# Why does the hole density in GaN:Mg rise so slowly with Mg content, and what does its Arrhenius slope measure?

**Question**

I am working through a model of uncompensated GaN:Mg at 300 K. Every Mg atom counts as one single acceptor, and there are no donors. The samples have these Mg concentrations $N_A$:

- sample A: 10¹⁵ cm⁻³
- sample B: 10¹⁷ cm⁻³
- sample C: 10¹⁹ cm⁻³

The other data are:

- acceptor level above the valence band edge, assumed: $E_a$ = 0.2 eV
- degeneracy of the neutral acceptor relative to the ionized one, assumed: $g$ = 4
- density-of-states mass of the holes, assumed: 1.5 free-electron masses
- density-of-states mass of the electrons, assumed: 0.2 free-electron masses
- band gap: 3.44 eV at 300 K (compiled value, Wing 2021)

The bands are parabolic, and $E_a$, $g$ and the masses depend on neither temperature nor doping. I expected $p\propto N_A$ and a slope of $E_a$ when $\ln p$ is plotted against $1/kT$. For each sample, what are

1. the hole density $p$,
2. the local doping exponent $s=\partial\ln p/\partial\ln N_A$ at fixed $T$,
3. the local activation energy $E_\text{loc}=-\partial\ln p/\partial(1/kT)$ at fixed $N_A$?

And how much more Mg does sample C need to double its hole density?

---

**Answer**

Both expectations fail. Without donors there are as many holes as ionized acceptors, $p=N_A^-$, so temperature fixes $p^2/(N_A-p)$ and not $p/N_A$. This one equation gives everything you ask for.

## The equation for the hole density

For nondegenerate holes, with valence band edge $E_v$ and Fermi level $E_F$,

$$p=N_v\,e^{-(E_F-E_v)/kT},\qquad N_v=2\left(\frac{2\pi m_h kT}{h^2}\right)^{3/2}.$$

The ratio of neutral to ionized acceptors is

$$\frac{N_A^0}{N_A^-}=g\,e^{(E_v+E_a-E_F)/kT}=\frac{p}{p_1},\qquad p_1=\frac{N_v}{g}\,e^{-E_a/kT}.$$

Without donors, and with the electrons dropped, neutrality reads $p=N_A^-$. Then $N_A^0=N_A-p$, and

$$\frac{p^2}{N_A-p}=p_1 .$$

The positive root of this quadratic is

$$p=\frac{2N_A}{1+\sqrt{1+4N_A/p_1}} .$$

## The two slopes

Take the logarithm, $2\ln p-\ln(N_A-p)=\ln p_1$, and differentiate:

$$\left(2+\frac{p}{N_A-p}\right)d\ln p-\frac{N_A}{N_A-p}\,d\ln N_A=d\ln p_1 .$$

Let $f=p/N_A$ be the **ionized** fraction of the acceptors. Multiplying by $1-f$ gives

$$(2-f)\,d\ln p=d\ln N_A+(1-f)\,d\ln p_1 .$$

At fixed temperature $p_1$ is constant, so

$$\boxed{s=\frac{1}{2-f}}$$

At fixed doping we need the temperature dependence of $p_1$. Since $N_v\propto T^{3/2}$,

$$-\frac{d\ln p_1}{d(1/kT)}=E_a+\tfrac32kT,$$

and therefore

$$\boxed{E_\text{loc}=\left(E_a+\tfrac32kT\right)\frac{1-f}{2-f}}$$

The limits follow directly:

- **Freeze-out**, $f\to0$: $s\to\frac12$ and $E_\text{loc}\to\frac12\left(E_a+\frac32kT\right)$.
- **Exhaustion**, $f\to1$: $s\to1$ and $E_\text{loc}\to0$.

## Numbers

At 300 K the thermal energy is $kT$ = 0.02585 eV. The assumed hole mass gives

$N_v$ = 4.61 × 10¹⁹ cm⁻³.

Dividing by $g$ and multiplying by $e^{-E_a/kT}$ = 4.37 × 10⁻⁴ gives

$p_1$ = 5.03 × 10¹⁵ cm⁻³.

For sample C, $4N_A/p_1$ = 7950, a pure number. The root formula then gives $p$ = 2.22 × 10¹⁷ cm⁻³, so $f$ = 0.0222. The energy in the bracket of $E_\text{loc}$ is

$E_a+\frac32kT$ = 0.2 eV + 0.0388 eV = 0.239 eV.

Treating all three samples this way:

| Sample | $N_A$ (cm⁻³) | $p$ (cm⁻³) | $f$ | $s$ | $E_\text{loc}$ (eV) |
|---|---|---|---|---|---|
| A | 10¹⁵ | 8.55 × 10¹⁴ | 0.855 | 0.873 | 0.0303 |
| B | 10¹⁷ | 2.01 × 10¹⁶ | 0.201 | 0.556 | 0.106 |
| C | 10¹⁹ | 2.22 × 10¹⁷ | 0.0222 | 0.506 | 0.118 |

These are results of the model, since they rest on the assumed level, degeneracy and mass.

At what Mg content does the hole density stop keeping pace with the doping? The plot shows $p$ against $N_A$ at 300 K, with $E_a$, $g$ and the hole mass held fixed, together with the two limits $p=N_A$ and $p=\sqrt{p_1N_A}$. Around $N_A=p_1$ the full result bends away from the first limit towards the second, which samples B and C approach and which rises only as the square root of the Mg content.

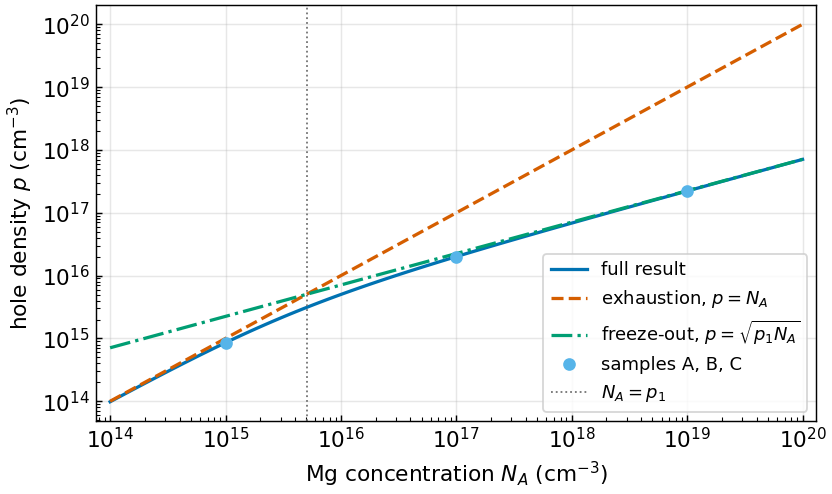

In sample C the slope is larger than $E_a/2$. The term $\frac32kT$ causes this: without it the slope would be $E_a(1-f)/(2-f)$, which is below $E_a/2$ for any $f>0$.

## How much Mg doubles the holes?

A doubling is a finite step, so go back to the neutrality equation and write it as

$$N_A=p+\frac{p^2}{p_1}.$$

Here $p=fN_A$ and $p^2/p_1=(1-f)N_A$. Replacing $p$ by $2p$ doubles the first term and quadruples the second:

$$\frac{N_A'}{N_A}=2f+4(1-f)=4-2f .$$

Sample C therefore needs 3.96 times its present Mg concentration, which is 3.96 × 10¹⁹ cm⁻³.

## Checking the premises and the slope

**Electrons.** The product $np=N_cN_v\,e^{-E_g/kT}$, where $N_c$ is $N_v$ with the electron mass in place of $m_h$, is the same for all three samples. The ratio $n/p$ is thus largest where $p$ is smallest, in sample A. There it is 2.3 × 10⁻⁵⁰, so dropping $n$ from the neutrality condition is justified at 300 K.

**Boltzmann statistics.** The most demanding case is the largest $p$, in sample C. With $\eta=\ln(p/N_v)$, the Fermi–Dirac integral $F_{1/2}(\eta)$, normalized to approach $e^\eta$ for $\eta\to-\infty$, lies below $e^\eta$ by 0.17 %.

**Activation energy.** Solve the neutrality condition for sample C at two nearby temperatures:

- at 295 K, $p$ = 2.053 × 10¹⁷ cm⁻³
- at 305 K, $p$ = 2.391 × 10¹⁷ cm⁻³

The slope between these points,

$$\frac{\ln(p_b/p_a)}{1/kT_a-1/kT_b},$$

is 0.118 eV, against 0.118 eV from the boxed formula.

## Getting $E_a$ back from the two slopes

Because $(1-f)/(2-f)=1-s$, the two results combine into

$$E_a=\frac{E_\text{loc}}{1-s}-\tfrac32kT .$$

Within this model, a doping series and a temperature sweep around the same point fix $E_a$ without knowledge of $g$ or the hole mass. For sample C, the slope between the two temperatures and the tabulated $s$ return 0.200 eV, compared with the 0.2 eV put in.